\section*{Conductivity from hopping in the exponential tail of an oxide channel}

\textbf{Question.} I model the conduction-band tail of an amorphous InGaZnO channel by localised sites at random positions, with energies independent of the positions. The density of sites per volume and energy is
\begin{equation}
g(\varepsilon)=\frac{N}{k_BT_0}\,e^{\varepsilon/k_BT_0}\quad(\varepsilon\le 0),\qquad g(\varepsilon)=0\quad(\varepsilon>0).
\end{equation}
These are the data of the model:
\begin{itemize}
\item an assumed site density $N=0.1\ \mathrm{nm^{-3}}$;
\item an assumed tail temperature $T_0=400$ K;
\item an assumed decay length $a=2$ nm of the amplitude, $\psi\propto e^{-r/a}$, so that tunnelling over a distance $R$ carries the factor $e^{-2R/a}$;
\item an assumed conductivity prefactor $\sigma_0=1000$ S/cm, the same at every temperature;
\item an assumed percolation threshold of $B_c=2.8$ bonds per site on average;
\item a filling $f=0.001$, the fraction of sites that hold an electron.
\end{itemize}
A site is a single state for at most one electron. Spin factors and the Coulomb interaction between electrons are left out, and the applied field is small enough for Ohm's law. My questions are:
\begin{enumerate}
\item What is the conductivity at $T=120$ K, and how does its formula follow from percolation?
\item Where do the Fermi level and the highest site energy used by the current lie, and how long are the bonds on average?
\item What is the field-effect mobility $\mu=q^{-1}\,\partial\sigma/\partial n$, with $n=Nf$ and $q$ the elementary charge?
\item What are the conductivity and its local activation energy at 100 K and 140 K, and how much does the assumption of low filling change the conductivity?
\end{enumerate}

\textbf{Answer.} The plan is to write the conductance between two sites as $e^{-s_{ij}}$ times a prefactor, to find the smallest $s$ at which bonds with $s_{ij}\le s$ connect the whole sample, and to insert that value into $\sigma=\sigma_0e^{-s_c}$. I use two abbreviations:
\begin{equation}
t=\frac{T}{T_0}<1,\qquad x=\frac{\varepsilon-\varepsilon_F}{k_BT}.
\end{equation}

\subsection*{Conductance of one pair}

Let site $j$ lie above site $i$ in energy. With the Miller--Abrahams rates, an electron hops from $i$ to an empty $j$ at the rate $\nu e^{-2R/a}e^{-(x_j-x_i)}$ and back at the rate $\nu e^{-2R/a}$. Let $p_i$ and $p_j$ be the equilibrium occupations. By detailed balance, the flow in either direction is then
\begin{equation}
J=\nu\,e^{-2R/a}\,p_i(1-p_j)\,e^{-(x_j-x_i)}.
\end{equation}
A small difference $V$ in electrochemical potential, expressed as a voltage, changes the ratio of the two flows from 1 to $e^{qV/k_BT}$. The net current is therefore $qJ\,(qV/k_BT)$ to first order, and the conductance is $q^2J/k_BT$.

The Fermi function $p=1/(1+e^x)$ lies between $\tfrac12e^{-\max(x,0)}$ and $e^{-\max(x,0)}$. Likewise, $1-p$ lies between $\tfrac12e^{-\max(-x,0)}$ and $e^{-\max(-x,0)}$. I keep the exponentials and put the remaining factors into $\sigma_0$. Since $\max(x,0)=(x+|x|)/2$, the energy part of the exponent becomes
\begin{equation}
\max(x_i,0)+\max(-x_j,0)+x_j-x_i=\tfrac12\bigl(|x_i|+|x_j|+|x_i-x_j|\bigr).
\end{equation}
The right side is symmetric in $i$ and $j$, so it holds for either order of the energies. The conductance thus varies as $e^{-s_{ij}}$ with
\begin{equation}
s_{ij}=\frac{2R}{a}+\tfrac12\bigl(|x_i|+|x_j|+|x_i-x_j|\bigr).
\label{eq:s}
\end{equation}

\subsection*{Filling and Fermi level}

The filling is the occupied part of the tail:
\begin{equation}
f=\frac1N\int_{-\infty}^{0}\frac{g(\varepsilon)\,d\varepsilon}{1+e^{(\varepsilon-\varepsilon_F)/k_BT}}
=e^{\varepsilon_F/k_BT_0}\int_{-\infty}^{-\varepsilon_F/k_BT}\frac{t\,e^{tx}}{1+e^{x}}\,dx .
\end{equation}
At low filling $\varepsilon_F$ lies far below the edge, and the upper limit may be moved to infinity. The integral converges there because $t<1$, and its value is $\pi t/\sin\pi t=\Gamma(1-t)\,\Gamma(1+t)$. It follows that
\begin{equation}
n_0\equiv N e^{\varepsilon_F/k_BT_0}=\frac{Nf}{\Gamma(1-t)\,\Gamma(1+t)} .
\label{eq:n0}
\end{equation}
This $n_0$ is the density of sites below the Fermi level. In terms of $x$, the density of sites is $n_0\,t\,e^{tx}\,dx$.

\subsection*{Sites and bonds}

Keep the bonds with $s_{ij}\le s$. By the triangle inequality, the energy term in (\ref{eq:s}) is at least $|x_i|$. A site with $|x_i|>s$ therefore has no bond, and the sites that can take part have the density
\begin{equation}
N_s=n_0\int_{-s}^{s}t\,e^{tx}\,dx=2n_0\sinh(ts).
\end{equation}
Here the energy $\varepsilon_F+sk_BT$ is taken to lie inside the tail, which is checked below with numbers.

For two sites at distance $R$, the energy term may reach $X=s-2R/a$. If one site has $x_i=w\ge0$, its partner may lie between $-(X-w)$ and $X$. If it has $x_i=-w$, the partner may lie between $-X$ and $X-w$. In units of $n_0^2$, the weight of the allowed pairs is
\begin{align}
P(X)&=\int_0^X t e^{tw}\bigl[e^{tX}-e^{-t(X-w)}\bigr]dw+\int_0^X t e^{-tw}\bigl[e^{t(X-w)}-e^{-tX}\bigr]dw\nonumber\\
&=2\cosh(2tX)-2\cosh(tX).
\end{align}
Next comes the integral over all separations. With $y=2R/a$, the volume element $4\pi R^2dR$ equals $\tfrac12\pi a^3y^2dy$, and
\begin{align}
N_b&=\frac{\pi a^3n_0^2}{2}\int_0^s y^2P(s-y)\,dy\nonumber\\
&=\frac{\pi a^3n_0^2}{2}\left[\frac{\sinh(2ts)}{2t^3}-\frac{4\sinh(ts)}{t^3}+\frac{3s}{t^2}\right].
\end{align}
This integral counts each bond once from each of its ends. The mean number of bonds that end at a participating site is therefore $N_b/N_s$.

\subsection*{Percolation threshold}

The premise of the percolation argument is that a connected path through the sample appears when $N_b/N_s$ reaches $B_c$. This fixes $s=s_c$. With $u=ts_c$ the condition reads
\begin{equation}
\cosh u-4+\frac{3u}{\sinh u}=\frac{4B_ct^3}{\pi n_0a^3}.
\label{eq:full}
\end{equation}
The left side starts from zero at $u=0$ and increases with $u$. To see this, note that its derivative has the sign of $\sinh^3u-3(u\cosh u-\sinh u)$. This expression vanishes at $u=0$, and its own derivative, $3\sinh u\,(\sinh u\cosh u-u)$, is positive for $u>0$. Equation (\ref{eq:full}) thus has one positive solution.

At low filling $n_0$ is small, the right side is large, and $u$ is large too. The left side then tends to $\tfrac12e^u$, which gives
\begin{equation}
e^{-u}=Q,\qquad Q=\frac{\pi Nfa^3\,(T_0/T)^3}{8B_c\,\Gamma(1-T/T_0)\,\Gamma(1+T/T_0)},
\label{eq:Q}
\end{equation}
where (\ref{eq:n0}) has been used for $n_0$. Since $s_c=u\,T_0/T$, the conductivity $\sigma=\sigma_0e^{-s_c}$ becomes
\begin{equation}
\boxed{\;\sigma=\sigma_0\left[\frac{\pi Nfa^3\,(T_0/T)^3}{8B_c\,\Gamma(1-T/T_0)\,\Gamma(1+T/T_0)}\right]^{T_0/T}\;}
\label{eq:VM}
\end{equation}
This is the Vissenberg--Matters formula. Its premises are $T<T_0$, low filling, and a highest used energy inside the tail.

The size of the low-filling error also follows. The next term on the left of (\ref{eq:full}) is $-4$, so that $e^u\simeq 1/Q+8$. The conductivity from (\ref{eq:full}) is then smaller than (\ref{eq:VM}) by the factor
\begin{equation}
\frac{\sigma_{\rm full}}{\sigma}\simeq(1+8Q)^{-T_0/T}.
\label{eq:corr}
\end{equation}
Low filling therefore means $8Q\,T_0/T\ll1$. The exponent $T_0/T$ makes this a stronger demand than $8Q\ll1$.

\subsection*{1. Conductivity at 120 K}

The temperature ratio is $T_0/T=3.33$, and the product of the two Gamma functions is 1.165. The volume factor has no unit left:
\begin{equation}
Na^3=(0.1\ \mathrm{nm^{-3}})\,(2\ \mathrm{nm})^3=0.800.
\end{equation}
Equation (\ref{eq:Q}) then gives
\begin{equation}
\frac1Q=\frac{8\times2.8\times1.165}{\pi\times0.001\times0.800\times(3.33)^3}=280.
\end{equation}
The critical exponent is
\begin{equation}
s_c=\frac{T_0}{T}\ln\frac1Q=3.33\times5.64=18.8,
\end{equation}
and the conductivity is
\begin{equation}
\sigma=(1000\ \mathrm{S/cm})\;e^{-s_c}=6.94\ \mathrm{\mu S/cm}.
\end{equation}

\subsection*{2. Energies and bond length}

The tail energy is $k_BT_0=34.5$ meV and the thermal energy is $k_BT=10.3$ meV. From (\ref{eq:n0}),
\begin{equation}
-\varepsilon_F=k_BT_0\,\ln\frac{\Gamma(1-t)\,\Gamma(1+t)}{f}=243\ \mathrm{meV}.
\end{equation}
The Fermi level thus lies 243 meV below the edge of the tail. The sites used by the current reach up to $s_ck_BT=194$ meV above the Fermi level. Their highest energy lies 49.1 meV below the edge, which confirms the premise about the upper energy. The filling integral, taken up to the true edge, also agrees with the Gamma functions to better than one percent.

In the low-filling limit $P(X)$ tends to $e^{2tX}$, so bonds of length $R$ have the weight $R^2e^{-4tR/a}$. Their mean length is
\begin{equation}
\bar R=\frac{\int_0^\infty R^3e^{-4tR/a}\,dR}{\int_0^\infty R^2e^{-4tR/a}\,dR}=\frac{3a}{4}\,\frac{T_0}{T}=5\ \mathrm{nm}.
\end{equation}
This length exceeds $N^{-1/3}=2.15$ nm, a measure of the distance between neighbouring sites of any energy. The mean bond length also grows on cooling, as $1/T$.

\subsection*{3. Field-effect mobility}

At fixed temperature (\ref{eq:VM}) gives $\sigma\propto n^{T_0/T}$. The derivative is
\begin{equation}
\mu=\frac1q\frac{\partial\sigma}{\partial n}=\frac{T_0}{T}\,\frac{\sigma}{qNf}=0.144\ \mathrm{mm^2/(V\,s)}.
\end{equation}
The units combine as $(\mathrm{S/m})/(\mathrm{C/m^3})=\mathrm{m^2/(V\,s)}$, because $1\ \mathrm{S}=1\ \mathrm{A/V}$ and $1\ \mathrm{C}=1\ \mathrm{A\,s}$. The mobility is larger than the ratio $\sigma/(qn)$ by the factor $T_0/T$: added electrons raise the Fermi level and so shorten the energy range that the path has to cover.

\subsection*{4. Other temperatures}

The local activation energy is defined by $E_a=-\partial\ln\sigma/\partial(1/k_BT)$ at fixed filling. With $\Gamma(1-t)\,\Gamma(1+t)=\pi t/\sin\pi t$, the logarithm of (\ref{eq:VM}) is
\begin{equation}
\ln\frac{\sigma}{\sigma_0}=\frac1t\,\ln\left[\frac{Nfa^3}{8B_c}\,\frac{\sin\pi t}{t^4}\right].
\end{equation}
Differentiation with respect to $1/t$ and multiplication by $-k_BT_0$ give
\begin{equation}
E_a=k_BT_0\left[\ln\frac1Q-4+\pi t\cot(\pi t)\right].
\end{equation}
In the table, $\sigma$ comes from (\ref{eq:VM}), and $\sigma_{\rm full}$ comes from the numerical solution of (\ref{eq:full}).

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $s_c$ & $\sigma$ ($\mu$S/cm) & $E_a$ (meV) & $\sigma_{\rm full}/\sigma$\\
\hline
100 & 20.2 & 1.75 & 63.0 & 0.825\\
120 & 18.8 & 6.94 & 80.0 & 0.913\\
140 & 17.6 & 23.0 & 93.6 & 0.954
\end{tabular}
\end{center}

The activation energy increases from row to row, so a plot of $\ln\sigma$ against $1/T$ is curved in this model: it is steeper on the warm side. The last column shows the price of the low-filling limit. The ratio moves away from 1 on cooling, since both $Q$ and the exponent $T_0/T$ in (\ref{eq:corr}) are larger at the lower temperatures of the table.

The differentiation of $\ln\sigma$ that gives $E_a$ appears in the figure as the slope of (\ref{eq:VM}) on a logarithmic scale against $1/T$, at the fixed filling $f=0.001$ and with the other model parameters unchanged. The straight line keeps the activation energy of 80.0 meV found at 120 K. The curve touches it there and lies above it on both sides, so a single activation energy underestimates the conductivity at warmer and colder temperatures alike.

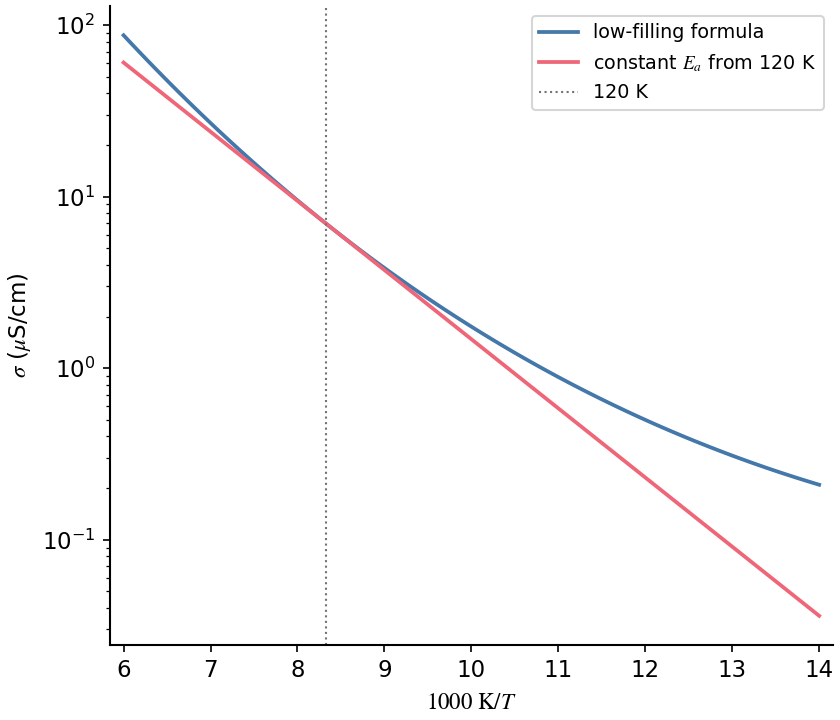

At 120 K the full condition lowers the conductivity from 6.94 to 6.33 $\mu$S/cm. The answer to the first question is therefore $\sigma=6.94\ \mathrm{\mu S/cm}$ in the low-filling limit and 6.33 $\mu$S/cm at the stated filling. Both values belong to the model with its assumed parameters.